# Two anyons in a harmonic trap

## Problem

Two identical anyons with exchange angle $\theta=\pi\alpha$ move in a plane in an isotropic harmonic trap of angular frequency $\omega$.

(a) Set up the Hamiltonian and identify the exchange phase.
(b) Separate the centre-of-mass motion from the relative motion.
(c) Solve the angular equation of the relative motion.
(d) Solve the radial equation, including its behaviour at short distance.
(e) Give the full spectrum and follow the ground state from bosons to fermions.
(f) Check both limits by counting states.
(g) Evaluate the result for two bosonic Na atoms in a pancake trap.

## Premises and conventions

**P1.** Two identical nonrelativistic particles of mass $m$ move in a plane, at positions $\mathbf r_1$ and $\mathbf r_2$. Each has the potential energy $\tfrac12 m\omega^2r_i^2$. They are in the same internal state and have no interaction apart from the statistical one of P2. The relative vector $\mathbf r=\mathbf r_1-\mathbf r_2$ has polar coordinates $(r,\varphi)$, with $\varphi$ increasing counterclockwise.

**P2.** The coincidence point $\mathbf r=0$ is removed. The wave function $\psi$ is single-valued and symmetric under $\mathbf r_1\leftrightarrow\mathbf r_2$. The statistics enters through the vector potential

$$\mathbf a(\mathbf r)=\alpha\nabla\varphi=\frac{\alpha}{r}\,\mathbf e_\varphi ,$$

where $\alpha$ is real and $\nabla$ acts on $\mathbf r$. Particle 1 couples to $+\mathbf a$ and particle 2 to $-\mathbf a$.

**P3.** Eigenfunctions are square integrable and stay bounded as $r\to0$.

The results of parts (a) to (f) hold under these three premises.

## Solution

### (a) Hamiltonian and exchange phase

With $\mathbf p_i=-i\hbar\nabla_i$, premises P1 and P2 give

$$H=\frac{(\mathbf p_1-\hbar\mathbf a)^2+(\mathbf p_2+\hbar\mathbf a)^2}{2m}+\frac12m\omega^2\left(r_1^2+r_2^2\right).\tag{1}$$

Swapping the particles sends $\mathbf r\to-\mathbf r$. Since $\mathbf a(-\mathbf r)=-\mathbf a(\mathbf r)$, the swap interchanges the two kinetic terms and leaves $H$ unchanged. The restriction to symmetric functions is therefore consistent with the dynamics.

Locally $\mathbf a$ is a gradient, so its curl vanishes for $r>0$ and it exerts no force. It does contribute an Aharonov–Bohm phase. A single counterclockwise exchange is a path from $\mathbf r$ to $-\mathbf r$ that avoids the origin and along which $\varphi$ grows by $\pi$. The phase along it is

$$\int\left(\mathbf a\cdot d\mathbf r_1-\mathbf a\cdot d\mathbf r_2\right)=\int\mathbf a\cdot d\mathbf r=\alpha\int d\varphi=\pi\alpha=\theta .$$

This is independent of the shape of the path. A counterclockwise exchange thus carries the factor $e^{i\theta}$, which fixes our sign convention for $\alpha$.

The vector potential can be traded for a boundary condition. Write $\psi=e^{i\alpha\varphi}\Psi$. The product rule gives

$$(-i\hbar\nabla-\hbar\mathbf a)\,e^{i\alpha\varphi}\Psi=e^{i\alpha\varphi}(-i\hbar\nabla)\Psi ,$$

so $\Psi$ obeys the Schrödinger equation of two free particles in the trap. Because $\psi$ is unchanged by $\varphi\to\varphi+\pi$,

$$\Psi(r,\varphi+\pi)=e^{-i\theta}\,\Psi(r,\varphi).\tag{2}$$

For $\alpha=0$ the function $\Psi$ is symmetric and describes bosons. For $\alpha=1$ it is antisymmetric and describes fermions.

### (b) Separation of the centre of mass

Define

$$\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf P=\mathbf p_1+\mathbf p_2,\qquad \mathbf p=\tfrac12(\mathbf p_1-\mathbf p_2).$$

By the chain rule, $\mathbf P=-i\hbar\nabla_{\mathbf R}$ and $\mathbf p=-i\hbar\nabla$. The two kinetic momenta in (1) become

$$\mathbf p_1-\hbar\mathbf a=\tfrac12\mathbf P+(\mathbf p-\hbar\mathbf a),\qquad \mathbf p_2+\hbar\mathbf a=\tfrac12\mathbf P-(\mathbf p-\hbar\mathbf a).$$

The cross terms cancel in the sum of their squares, which equals $\tfrac12P^2+2(\mathbf p-\hbar\mathbf a)^2$. In the same way, $\mathbf r_{1,2}=\mathbf R\pm\tfrac12\mathbf r$ gives $r_1^2+r_2^2=2R^2+\tfrac12r^2$. With the total mass $M=2m$ and the reduced mass $\mu=m/2$, we obtain $H=H_{\rm cm}+H_{\rm rel}$, where

$$H_{\rm cm}=\frac{P^2}{2M}+\frac12M\omega^2R^2,\qquad H_{\rm rel}=\frac{(\mathbf p-\hbar\mathbf a)^2}{2\mu}+\frac12\mu\omega^2r^2.\tag{3}$$

The two parts act on different variables. Eigenfunctions can therefore be taken as products $\psi_{\rm cm}(\mathbf R)\,\psi_{\rm rel}(\mathbf r)$, and their energies add. The operator $H_{\rm cm}$ does not contain $\alpha$, and the exchange leaves $\mathbf R$ fixed. Both the statistical potential and the symmetry condition thus belong to the relative motion.

### (c) Angular equation

The potential $\mathbf a$ has no radial component. In polar coordinates it replaces $\partial_\varphi$ by $\partial_\varphi-i\alpha$:

$$H_{\rm rel}=-\frac{\hbar^2}{2\mu}\left[\partial_r^2+\frac1r\partial_r+\frac{(\partial_\varphi-i\alpha)^2}{r^2}\right]+\frac12\mu\omega^2r^2 .$$

This operator commutes with $-i\partial_\varphi$, so we set $\psi_{\rm rel}=f\,e^{il\varphi}$, where $f$ depends on $r$. The symmetry required by P2 reads $\psi_{\rm rel}(r,\varphi+\pi)=\psi_{\rm rel}(r,\varphi)$. It demands $e^{il\pi}=1$, that is,

$$l=0,\pm2,\pm4,\dots$$

Acting on $e^{il\varphi}$, the operator $(\partial_\varphi-i\alpha)^2$ gives $-(l-\alpha)^2$. The statistics therefore enters the radial problem through the single number

$$\nu=|l-\alpha|\ge0 .$$

Introduce the oscillator length of the relative motion and dimensionless variables,

$$b=\sqrt{\frac{\hbar}{\mu\omega}}=\sqrt{\frac{2\hbar}{m\omega}},\qquad x=\frac rb,\qquad \varepsilon=\frac{E_{\rm rel}}{\hbar\omega}.\tag{4}$$

Since $\hbar^2/(\mu b^2)=\mu\omega^2b^2=\hbar\omega$, the radial equation is

$$\hat Df\equiv-\frac12\left(f''+\frac{f'}{x}\right)+\frac12\left(\frac{\nu^2}{x^2}+x^2\right)f=\varepsilon f.\tag{5}$$

### (d) Radial equation

**Step 1: short distance.** The origin is a regular singular point of (5). Inserting $f\sim x^\sigma$ and collecting the terms in $x^{\sigma-2}$ gives the indicial equation $\sigma^2=\nu^2$. By the theorem of Frobenius, one solution $f_1$ behaves as $x^\nu$. Reduction of order gives the second,

$$f_2=f_1\int\frac{dx}{x\,f_1^2},$$

which behaves as $x^{-\nu}$ for $\nu>0$ and as $\ln x$ for $\nu=0$. It is unbounded in both cases, and P3 excludes it.

Boundedness is a separate premise. The norm integral of $f_2$ near the origin is $\int_0x^{1-2\nu}dx$, or $\int_0x\ln^2x\,dx$ for $\nu=0$, and it converges for $\nu<1$. In that range square integrability would not remove $f_2$.

**Step 2: removal of the power and the Gaussian.** Let $w=x^\nu e^{-x^2/2}$. Differentiation gives

$$\frac{w'}{w}=\frac\nu x-x,\qquad \frac{w''}{w}+\frac{w'}{xw}=\frac{\nu^2}{x^2}-2(\nu+1)+x^2 ,$$

so that $\hat Dw=(\nu+1)w$. For $f=wG(x)$ the product rule then yields

$$\hat D(wG)=w\left\{(\nu+1)G-\frac12\left[G''+\left(\frac{2\nu+1}{x}-2x\right)G'\right]\right\}.$$

Now put $G(x)=g(u)$ with $u=x^2$. Then $G'=2x\,g_u$ and $G''=2g_u+4u\,g_{uu}$, and the square bracket equals $4[u\,g_{uu}+(\nu+1-u)g_u]$. Equation (5) becomes Kummer's equation,

$$u\,g_{uu}+(\nu+1-u)\,g_u+\lambda g=0,\qquad \lambda=\frac{\varepsilon-\nu-1}{2}.\tag{6}$$

**Step 3: power series.** The solution $f_1$ corresponds to $g=\sum_{k\ge0}c_ku^k$ with $c_0\neq0$. The coefficient of $u^k$ in (6) must vanish:

$$(k+1)(k+\nu+1)\,c_{k+1}+(\lambda-k)\,c_k=0 .$$

Hence

$$c_{k+1}=\frac{k-\lambda}{(k+1)(k+\nu+1)}\,c_k .\tag{7}$$

**Step 4: quantisation.** Suppose that $\lambda$ is not a non-negative integer. Then no $c_k$ vanishes, and

$$\frac{(k+1)\,c_{k+1}}{c_k}=\frac{k-\lambda}{k+\nu+1}\longrightarrow1\qquad(k\to\infty).$$

From some index onward this ratio exceeds $3/4$. Beyond that index the coefficients have one sign and satisfy $|c_k|\ge C\,(3/4)^k/k!$ with a constant $C>0$. It follows that $|g|$ is at least $Ce^{3u/4}$ minus a polynomial. The function $f=x^\nu e^{-u/2}g$ then grows at least as fast as a multiple of $e^{x^2/4}$, in conflict with P3.

Therefore $\lambda=n$ with $n=0,1,2,\dots$. For these values the series (7) ends at $u^n$, and $f$ is square integrable. Solving the definition of $\lambda$ for $\varepsilon$ gives the relative spectrum,

$$\boxed{E_{\rm rel}=\hbar\omega\,\bigl(2n+|l-\alpha|+1\bigr),\qquad n=0,1,2,\dots,\quad l\ \text{even}.}\tag{8}$$

**Step 5: eigenfunctions.** The polynomial solution of (6) is the associated Laguerre polynomial $L_n^{\nu}(u)$. For $\nu>-1$ these polynomials obey

$$\int_0^\infty u^\nu e^{-u}L_n^\nu(u)L_{n'}^\nu(u)\,du=\frac{\Gamma(n+\nu+1)}{n!}\,\delta_{nn'} .$$

We normalise over the whole plane of $\mathbf r$, with $d^2r=\tfrac12b^2\,du\,d\varphi$. The angular integral gives $2\pi$, so

$$\psi_{nl}=\frac1b\sqrt{\frac{n!}{\pi\,\Gamma(n+\nu+1)}}\;x^{\nu}e^{-x^2/2}L_n^\nu(x^2)\,e^{il\varphi}.\tag{9}$$

The functions $e^{il\varphi}$ with even $l$ are complete among functions of period $\pi$. For each $\nu$, the Laguerre polynomials are complete for the weight $u^\nu e^{-u}$. The set (9) is therefore complete, and (8) is the entire relative spectrum.

Because $c_0\ne0$, the short-distance law is

$$\psi_{nl}\propto r^{|l-\alpha|}\,e^{il\varphi}\qquad(r\to0).$$

If $\alpha$ is not an even integer, then $\nu>0$ for every allowed $l$, and every eigenfunction vanishes when the particles meet.

### (e) Full spectrum and ground state

The centre-of-mass operator in (3) has the form of $H_{\rm rel}$, with $\mu$ replaced by $M$ and $\alpha$ set to zero. Its wave function is finite at the ordinary point $\mathbf R=0$. It is subject to no exchange condition, so its angular quantum number $J$ takes all integer values. Part (d) then gives

$$E_{\rm cm}=\hbar\omega\,(2N+|J|+1),\qquad N=0,1,2,\dots$$

The level with $2N+|J|=Q$ contains the $Q+1$ states $J=-Q,-Q+2,\dots,Q$. Adding (8), we find the spectrum of the pair:

$$\boxed{E=\hbar\omega\,\bigl(2N+|J|+2n+|l-\alpha|+2\bigr).}\tag{10}$$

**Symmetries.** The shift $\alpha\to\alpha+2$ is undone by relabelling $l\to l+2$. The reversal $\alpha\to-\alpha$ is undone by $l\to-l$. The spectrum is thus even in $\alpha$ and has period 2, and it suffices to consider $0\le\alpha\le1$.

**Two branches.** In this interval write $l=-2t$ for $l\le0$ and $l=2t+2$ for $l\ge2$, with $t=0,1,2,\dots$. Then $\nu=2t+\alpha$ in the first case and $\nu=2t+2-\alpha$ in the second. The energy depends on $n$ and $t$ through $s=n+t$, and each value of $s$ arises from $s+1$ pairs $(n,t)$.

| Branch | $E_{\rm rel}/\hbar\omega$ | Number of states | $dE/d\alpha$ |
|---|---|---|---|
| $l\le0$ | $2s+1+\alpha$ | $s+1$ | $+\hbar\omega$ |
| $l\ge2$ | $2s+3-\alpha$ | $s+1$ | $-\hbar\omega$ |

**Ground state.** The lowest members of the two branches are $1+\alpha$ and $3-\alpha$. For $\alpha<1$ the first is lower, so the ground state has $N=J=n=l=0$ and

$$\boxed{E_0=(2+\alpha)\,\hbar\omega,\qquad 0\le\alpha\le1 .}\tag{11}$$

The ground energy rises linearly from $2\hbar\omega$ for bosons to $3\hbar\omega$ for fermions. At $\alpha=1$ the states $l=0$ and $l=2$ cross, and the ground level is twofold degenerate. For $1\le\alpha\le2$ the symmetries give $E_0=(4-\alpha)\hbar\omega$, so $E_0(\alpha)$ has a cusp at the fermion point.

The plot below shows the relative energy (8) against $\alpha$ for the members $s=0$ and $s=1$ of both branches; the lowest line is $E_0$ less the centre-of-mass energy $\hbar\omega$. The levels with $l\le0$ rise and those with $l\ge2$ fall, so the boson level at $3\hbar\omega$ splits as soon as $\alpha>0$. Lines of equal $s$ meet at $\alpha=1$, where they form the fermion levels at $2\hbar\omega$ and $4\hbar\omega$.

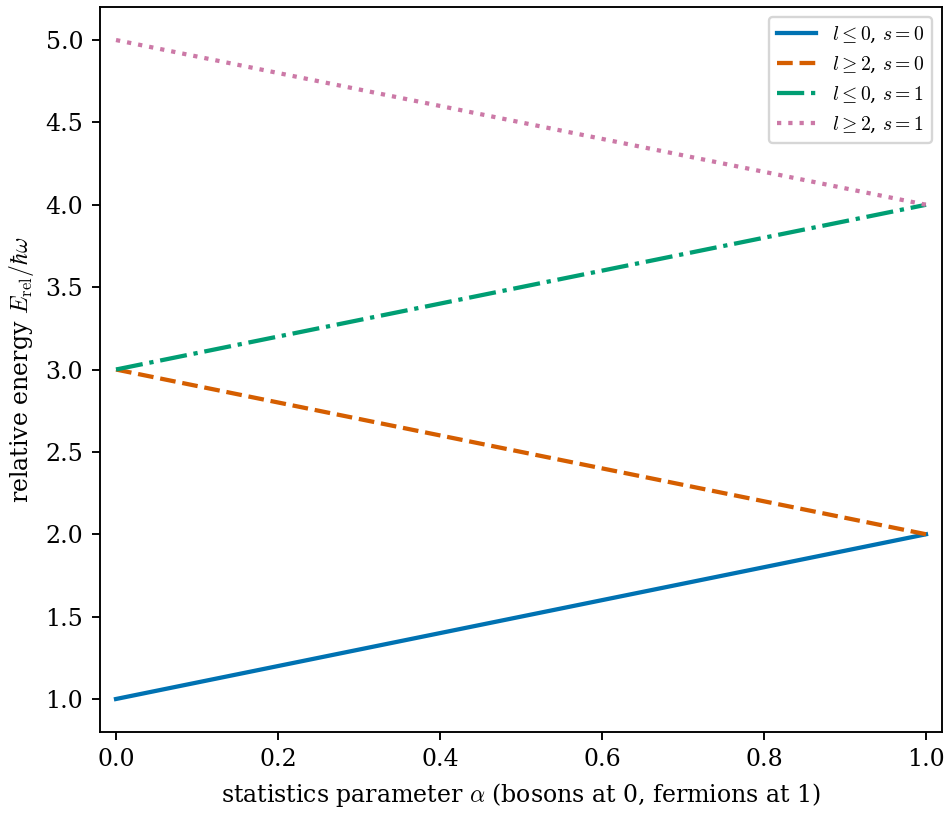

**Size of the pair.** For $n=l=0$ and $0\le\alpha\le1$, equation (9) gives the probability $u^\alpha e^{-u}du/\Gamma(1+\alpha)$ for the variable $u=r^2/b^2$. Euler's integral and $\Gamma(z+1)=z\,\Gamma(z)$ yield

$$\langle r^2\rangle=b^2\,\frac{\Gamma(2+\alpha)}{\Gamma(1+\alpha)}=(1+\alpha)\,b^2 .\tag{12}$$

The probability of a separation below $d$ is

$$W(d)=\frac{1}{\Gamma(1+\alpha)}\int_0^{d^2/b^2}u^\alpha e^{-u}\,du .\tag{13}$$

As $d\to0$ the exponential tends to 1, and $W$ approaches $(d/b)^{2+2\alpha}/\Gamma(2+\alpha)$. The exponent rises from 2 for bosons to 4 for fermions.

**Check of the slope.** For $l=0$ the parameter $\alpha$ appears in $H_{\rm rel}$ through the term $\hbar\omega\,\alpha^2/(2x^2)$. For $0<\alpha<1$ the ground state is nondegenerate, and the Hellmann–Feynman theorem gives

$$\frac{dE_0}{d\alpha}=\hbar\omega\,\alpha\left\langle\frac1{x^2}\right\rangle=\hbar\omega\,\alpha\,\frac{\Gamma(\alpha)}{\Gamma(1+\alpha)}=\hbar\omega ,$$

in agreement with (11). A term quadratic in $\alpha$ produces a linear shift because $\langle x^{-2}\rangle=1/\alpha$.

### (f) Check by counting states

Define $Z=\sum q^{E/\hbar\omega}$, summed over all states, with $0<q<1$. This is the canonical partition function at temperature $T$ when $q=e^{-\hbar\omega/k_BT}$. We use $\sum_{s\ge0}(s+1)z^s=(1-z)^{-2}$ for $|z|<1$. The centre of mass contributes the factor $q/(1-q)^2$, and the two branches of the table supply the relative factor:

$$Z(\alpha)=\frac{q}{(1-q)^2}\cdot\frac{q^{1+\alpha}+q^{3-\alpha}}{(1-q^2)^2},\qquad 0\le\alpha\le1 .\tag{14}$$

For bosons and fermions there is an independent count. One particle in the trap consists of two Cartesian oscillators, so its sum is $Z_1(q)=q/(1-q)^2$. The product $Z_1(q)^2$ counts each pair of distinct orbitals twice and each doubly occupied orbital once. The doubly occupied orbitals by themselves sum to $Z_1(q^2)$. Keeping them for bosons and dropping them for fermions gives

$$Z_\pm=\tfrac12\left[Z_1(q)^2\pm Z_1(q^2)\right]=\frac{q^2\left[(1+q)^2\pm(1-q)^2\right]}{2(1-q)^2(1-q^2)^2}.$$

The bracket in the last numerator is $2(1+q^2)$ for the upper sign and $4q$ for the lower. Hence

$$Z_+=\frac{q^2(1+q^2)}{(1-q)^2(1-q^2)^2},\qquad Z_-=\frac{2q^3}{(1-q)^2(1-q^2)^2}.$$

These are (14) at $\alpha=0$ and $\alpha=1$. Equal power series have equal coefficients, so (10) reproduces every level and every degeneracy in both limits. For bosons the expansion begins

$$Z_+=q^2\,(1+2q+3q^2+4q^3+\dots)(1+3q^2+\dots)=q^2\,(1+2q+6q^2+10q^3+\dots).\tag{15}$$

### (g) Numerical illustration: two Na atoms

Take two bosonic Na atoms, so that $\alpha=0$, each of mass 22.99 amu and in the same internal state. The in-plane trap frequency is $\omega/2\pi$ = 100 Hz. We assume that the atoms do not interact and that the axial confinement is harmonic, with an assumed frequency $\omega_z/2\pi$ = 2000 Hz. The numbers below belong to this model.

**Reduction to the plane.** In the model the axial motion separates from the planar motion. With both atoms in the axial ground state, it adds the constant $\hbar\omega_z$, which we omit from all energies. Any state with an axial excitation lies at least $\hbar\omega_z$ above the ground state. Equation (10) therefore lists all states with excitation energy below $\hbar\omega_z$, which is 20 times $\hbar\omega$.

**Energies.** The level spacing is $\hbar\omega$ = 6.63 × 10⁻³² J, or $\hbar\omega/k_B$ = 4.80 nK. By (11), the ground energy is $E_0=2\hbar\omega$ = 1.33 × 10⁻³¹ J. The four lowest levels all lie below the axial threshold. Their energies follow from (10) and their degeneracies from (15), with $h=2\pi\hbar$:

| $E/\hbar\omega$ | $E/h$ (Hz) | $E/k_B$ (nK) | Degeneracy |
|---|---|---|---|
| 2 | 200 | 9.60 | 1 |
| 3 | 300 | 14.4 | 2 |
| 4 | 400 | 19.2 | 6 |
| 5 | 500 | 24.0 | 10 |

The two states at $3\hbar\omega$ are the centre-of-mass excitations $J=\pm1$. Because $l$ is even, the first relative excitation costs $2\hbar\omega$. Its three states, $(n,l)=(1,0)$ and $(0,\pm2)$, join the three centre-of-mass states with $Q=2$ to form the sixfold level at $4\hbar\omega$.

**Lengths.** Equation (4) gives $b$ = 2.97 μm. At $\alpha=0$ the relative ground state is the Gaussian $e^{-r^2/2b^2}/(b\sqrt\pi)$, which is finite and nonzero at contact. By (12), its root-mean-square in-plane separation equals $b$. Equation (13) reduces to $W(d)=1-e^{-d^2/b^2}$, so the in-plane separation of the two atoms in the ground state is below $d$ = 1 μm with probability 0.107.